# Sorting arrivals by their past impacts

A long trench, ten times as deep as it is wide, is exposed to an isotropic gas. In this model, molecules never collide inside the trench, never stick, and leave every surface by the cosine law. The curves show the sidewall flux after none, one or two earlier impacts in the trench. The rest, 96% at the foot, has made more and isn't drawn. The floor itself receives 0.050 of the flat-field flux directly from the mouth.

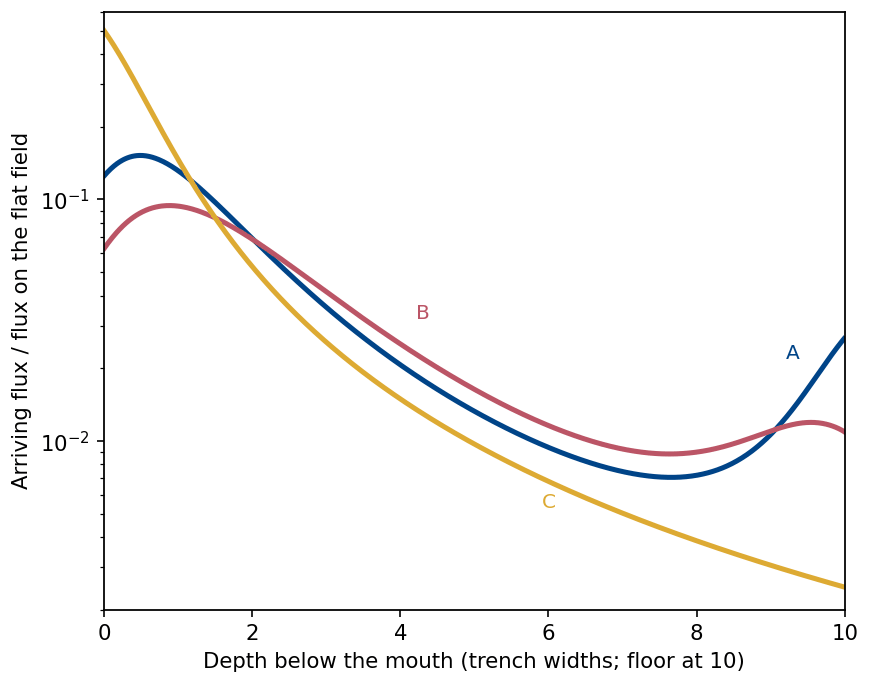

**Which curves belong to none, one and two earlier impacts, in that order, and where do most molecules on curve A at the foot of the wall (depth 10) come from in their last flight?**

1. C, B, A; from the floor
2. C, A, B; from the opposite wall
3. C, A, B; from the floor
4. A, B, C; from the mouth

**Answer: 3**

**C sets the direct supply.** At the upper edge, the mouth fills half of the wall's cosine-weighted view, so the direct flux must start at 0.5. Only C does, and it falls all the way down.

**A adds the floor.** At the foot, the floor fills half of that view. Its re-emission therefore supplies $0.5\times0.050=0.025$ after one impact. Curve A ends just above this value.

**B adds redistribution.** Between its two crossings with A, B is the higher curve: a second impact carries molecules from the better-supplied ends towards the middle of the wall.

**Why the others fail**

- **Option 1:** The one-impact curve must reach at least 0.025 at the foot. Follow B to the right-hand edge: it ends at less than half of that.
- **Option 2:** The order is right, but the opposite wall can supply only the small excess of A over 0.025.
- **Option 4:** A starts far below the required 0.5, and direct flux cannot rise towards the floor, because the view of the mouth only shrinks with depth.

With sticking probability $s$ at each impact, A is multiplied by $1-s$ and B by $(1-s)^2$, while C stays. Strong sticking thus removes the very arrivals that feed the foot.